# Bulk leakage at the product peak of a temperature ramp

## Model and conventions

A chlorinated GaAs surface is heated to remove its chloride product, while arsenic loss from the underlying solid is the leakage. The surface is treated as a model with these premises:

- The temperature rises linearly from $T_0$ at ramp rate $\beta$, so $dT=\beta\,dt$.
- The product coverage $\theta$ starts at 1 and desorbs by first-order kinetics with barrier $E_{des}$ and prefactor $\nu$.
- Arsenic leaves with barrier $E_O$ and prefactor $\nu_O$ at a constant number of active sites, independent of $\theta$. This makes the loss zero-order.
- Prefactors and barriers do not depend on temperature.

The leakage $n$ counts lost arsenic in monolayers (ML), where 1 ML is one atom per active site. With Boltzmann's constant $k$,

$$\frac{d\theta}{dT}=-\frac{\nu}{\beta}e^{-E_{des}/kT}\,\theta,\qquad \frac{dn}{dT}=\frac{\nu_O}{\beta}e^{-E_O/kT}.$$

The quantity sought is $n$ accumulated from $T_0$ up to $T_p$, the temperature at which the product desorption rate peaks.

## Dimensional analysis

The inputs are $E_{des}$, $E_O$, $kT_0$, $k\beta$, $\nu$ and $\nu_O$. They contain two independent dimensions, energy and time, so four dimensionless groups remain:

$$\Lambda=\frac{\nu E_{des}}{k\beta},\qquad r=\frac{E_O}{E_{des}},\qquad \rho=\frac{\nu_O}{\nu},\qquad \frac{kT_0}{E_{des}}.$$

Multiplying $\beta$, $\nu$ and $\nu_O$ by a common factor changes none of them, and therefore leaves the leakage unchanged.

## The peak fixes the clock

The desorption rate is proportional to $e^{-E_{des}/kT}\theta$. Its logarithmic derivative with respect to $T$ is

$$\frac{E_{des}}{kT^2}-\frac{\nu}{\beta}e^{-E_{des}/kT}.$$

The first term falls with $T$ and the second rises, so there is a single zero, and it is a maximum. The coverage has cancelled. Hence $T_p$ does not depend on $T_0$, provided $T_0<T_p$. With $x=E_{des}/kT_p$, the peak condition becomes

$$x^2e^x=\Lambda,\qquad x=2W\!\left(\tfrac12\sqrt{\Lambda}\right),$$

where $W$ is the principal Lambert function, defined by $We^W=$ argument. The same condition gives

$$\frac{\nu T_p}{\beta}=x\,e^x .$$

This relation removes the ramp rate from the leakage.

## Leakage up to the peak

First take $T_0\to0$. The substitution $T=T_p/u$ turns the integral of $dn/dT$ into

$$n=\rho\,x\,e^x E_2(rx),\qquad E_2(z)=\int_1^\infty\frac{e^{-zu}}{u^2}\,du .$$

Setting $u=1+s/z$ separates the exponential:

$$E_2(z)=\frac{e^{-z}}{z}\,g(z),\qquad g(z)=\int_0^\infty\frac{e^{-s}}{(1+s/z)^2}\,ds .$$

For $w>0$, $1-2w<(1+w)^{-2}<1$. Integration with weight $e^{-s}$ gives $1-2/z<g(z)<1$, and the next term of the large-$z$ expansion is $6/z^2$. Therefore

$$n=n_0\,g(rx),\qquad n_0=\rho\,\frac{E_{des}}{E_O}\exp\!\left[-\frac{E_O-E_{des}}{kT_p}\right].$$

For equal prefactors, $\rho=1$. The form $n_0$ is the leading result for $E_O\gg kT_p$. It overestimates $n$, and the overestimate is less than the fraction $2kT_p/E_O$ of $n_0$. At fixed energies and prefactor ratio, the ramp rate enters through $T_p$ alone.

## Regimes of each parameter

### Ramp rate, through $\Lambda$

**Slow ramp, $\Lambda\gg1$.** Write $L=\ln\Lambda$. The peak condition is $x=L-2\ln x$, and iterating it gives

$$x\simeq L-2\ln L+\frac{4\ln L}{L}.$$

Differentiating $x+2\ln x=\ln\Lambda$ at fixed energies and prefactors gives two local exponents:

$$\frac{d\ln T_p}{d\ln\beta}=\frac{1}{x+2},\qquad \frac{d\ln n_0}{d\ln\beta}=(r-1)\frac{x}{x+2}.$$

For $r>1$, a faster ramp raises $n_0$: the shorter time is outweighed by the higher peak temperature. As $\Lambda\to\infty$, the exponent of $n_0$ tends to $r-1$.

**Fast ramp, $\Lambda\ll1$.** This is the formal limit $kT_p\gg E_{des}$ of the same rate laws, taken at fixed $r$. The peak condition gives $x=\sqrt\Lambda-\Lambda/2+\dots$. Integration by parts gives $E_2(z)=e^{-z}-zE_1(z)$, with $E_1(z)=\int_1^\infty e^{-zu}u^{-1}du=-\gamma-\ln z+O(z)$ and $\gamma$ Euler's constant. Thus

$$n\simeq\rho\sqrt\Lambda\left\{1+\sqrt\Lambda\left[\tfrac12+r\left(\ln(r\sqrt\Lambda)+\gamma-1\right)\right]\right\}.$$

The leakage now falls as $\beta^{-1/2}$ to leading order.

**Crossover.** Equating the leading forms $n_0$ and $\rho\sqrt\Lambda=\rho xe^{x/2}$ gives, for $r>1/2$,

$$x_c=\frac{W\!\left[(r-\tfrac12)/r\right]}{r-\tfrac12},\qquad \beta_c=\frac{\nu E_{des}}{k\,x_c^2e^{x_c}}.$$

### Barrier ratio $r$

**Small gap.** Let $\Delta=(E_O-E_{des})/kT_p=(r-1)x$. At fixed $\Delta$ and large $x$, $1/r\simeq1-\Delta/x$ and $g(rx)\simeq1-2/x$, so

$$n\simeq\rho\,e^{-\Delta}\left(1-\frac{\Delta+2}{x}\right).$$

For $|\Delta|\ll1$ the exponential is $1-\Delta$, and the leakage approaches $\rho$ monolayers as $x\to\infty$.

**Large gap.** At fixed $x$ and $r\to\infty$, $n\simeq n_0[1-2/(rx)]$. The exponential suppression sets in around $\Delta=1$, where the gap equals $kT_p$.

**Small leakage barrier.** At fixed $x$ and $rx\ll1$,

$$n\simeq\rho\,xe^x\left[1+rx(\ln(rx)+\gamma-1)\right].$$

The leading term is $\nu_OT_p/\beta$, the attempt rate times the ramp duration. The scale separating this regime from the activated one is $rx=1$, or $E_O=kT_p$.

### Prefactor ratio $\rho$

At fixed $\Lambda$, $r$ and $T_0$, the leakage is proportional to $\rho$ throughout, without a correction. At leading order it reaches 1 ML at $\rho_1=r\,e^{(r-1)x}$.

### Starting temperature

Let $\tau=T_0/T_p<1$ and $z=rx$. Subtracting the part of the integral below $T_0$ gives

$$n(T_0)=\rho\,xe^x\left[E_2(z)-\tau E_2(z/\tau)\right].$$

**Cold start.** For $z\gg1$ and $\tau\ll1$, the subtracted fraction is, to leading order, $\tau^2e^{-z(1/\tau-1)}$.

**Start close to the peak.** Put $h=1-\tau$. Expanding the integrand about $T_p$ for $zh\ll1$ and $h\ll1$ gives

$$n(T_0)\simeq\rho\,x\,e^{-(r-1)x}\,h\left(1-\frac{zh}{2}\right).$$

**Crossover.** The leading linear form meets $n_0$ at $h=1/z$, which means $T_p-T_0=kT_p^2/E_O$. This is the temperature window below the peak that sets the leakage.

## Numbers for the model surface

The assumed barriers are $E_{des}=$ 1.8 eV and $E_O=$ 2.2 eV. The assumed prefactor is $\nu=$ 10¹³ s⁻¹, and the assumed ratio is $\rho=$ 1. All results below belong to this model and are not measured properties of GaAs. The table uses $T_0\to0$.

| Ramp (K/s) | $T_p$ (K) | $x$ | $n_0$ (ML) | $n$ (ML) |
|---|---|---|---|---|
| 0.1 | 596 | 35.1 | 3.38 × 10⁻⁴ | 3.23 × 10⁻⁴ |
| 1 | 635 | 32.9 | 5.47 × 10⁻⁴ | 5.22 × 10⁻⁴ |
| 10 | 680 | 30.7 | 8.86 × 10⁻⁴ | 8.42 × 10⁻⁴ |
| 100 | 731 | 28.6 | 0.00143 | 0.00135 |

At 1 K/s the leading-order ramp exponent is 0.209. Going from 1 to 10 K/s multiplies $n$ by 1.61.

The following values also refer to 1 K/s:

- **Gap scale:** $kT_p$ is 54.7 meV, and the model gap is 7.31 times as large.
- **Leakage window:** $kT_p^2/E_O$ is 15.8 K.
- **Cold-start correction:** for $T_0=$ 300 K, the leading estimate of the subtracted fraction is 7.09 × 10⁻²¹.
- **Prefactor crossover:** $n_0$ reaches 1 ML at $\rho_1=$ 1830.
- **Fast-ramp crossover:** $\beta_c$ is 3.98 × 10¹⁷ K/s, above every ramp in the table.

The peak is not the end of product removal. Integrating the coverage equation from $T_0\to0$ gives

$$\theta(T_p)=e^{-g(x)},$$

which tends to $e^{-1}$ for large $x$. In the model at 1 K/s, the remaining coverage is 0.389. The leakage at $T_p$ therefore does not include arsenic lost while this remainder desorbs.

## Designing to a leakage limit

Let the permitted leakage at the peak be $n_*=$ 0.01 ML. Using $n_0$ is conservative because $n<n_0$.

**Required barrier at a fixed ramp.** Setting $n_0=n_*$ and writing $z_*=E_{O,*}/kT_p$ gives $z_*e^{z_*}=xe^x\rho/n_*$, so

$$E_{O,*}=kT_p\,W\!\left(\frac{\rho\,x e^x}{n_*}\right).$$

At 1 K/s this is 2.05 eV. The assumed $E_O$ lies above it, so the model meets the limit.

**Permitted ramp at fixed barriers.** For $r>1$ and $\rho>r n_*$, the same equality gives

$$x_*=\frac{\ln[\rho/(r n_*)]}{r-1},\qquad \beta_*=\frac{\nu E_{des}}{k\,x_*^2e^{x_*}}.$$

The model value is 1.31 × 10⁶ K/s, reached with a peak at 1050 K. Since $n_0$ increases with $\beta$ for $r>1$, every slower ramp meets the limit at its product peak.

The plot below shows the full leakage $n$ against ramp rate for three leakage barriers, with $T_0\to0$, $E_{des}=$ 1.8 eV, $\nu=$ 10¹³ s⁻¹ and $\rho=$ 1 held fixed. A higher barrier lowers the leakage but makes it rise more steeply with the ramp rate. Over the plotted range, the lowest barrier misses the limit at every ramp and the highest always meets it, while the model barrier crosses it only at very fast ramps.

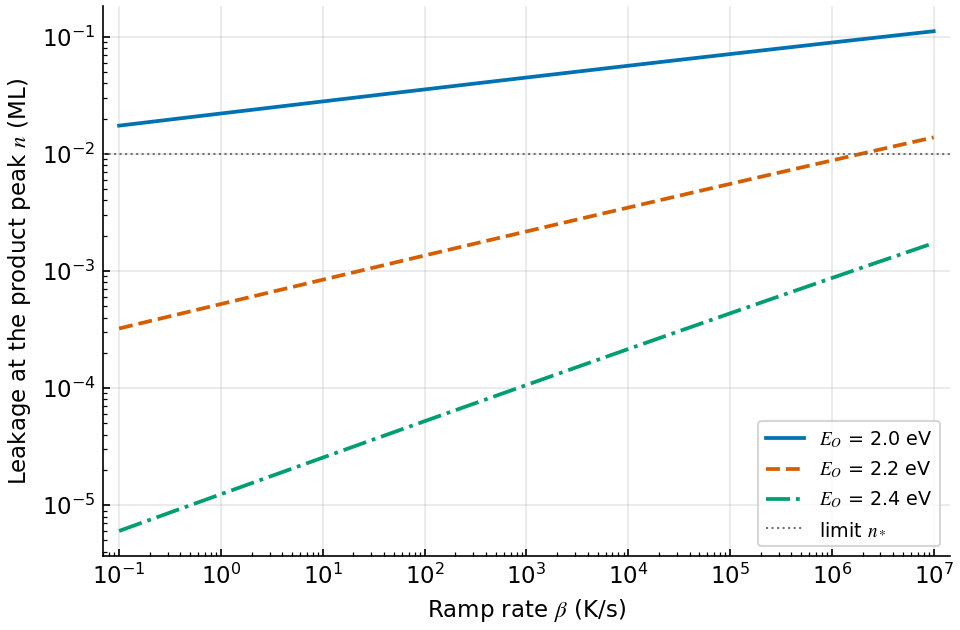

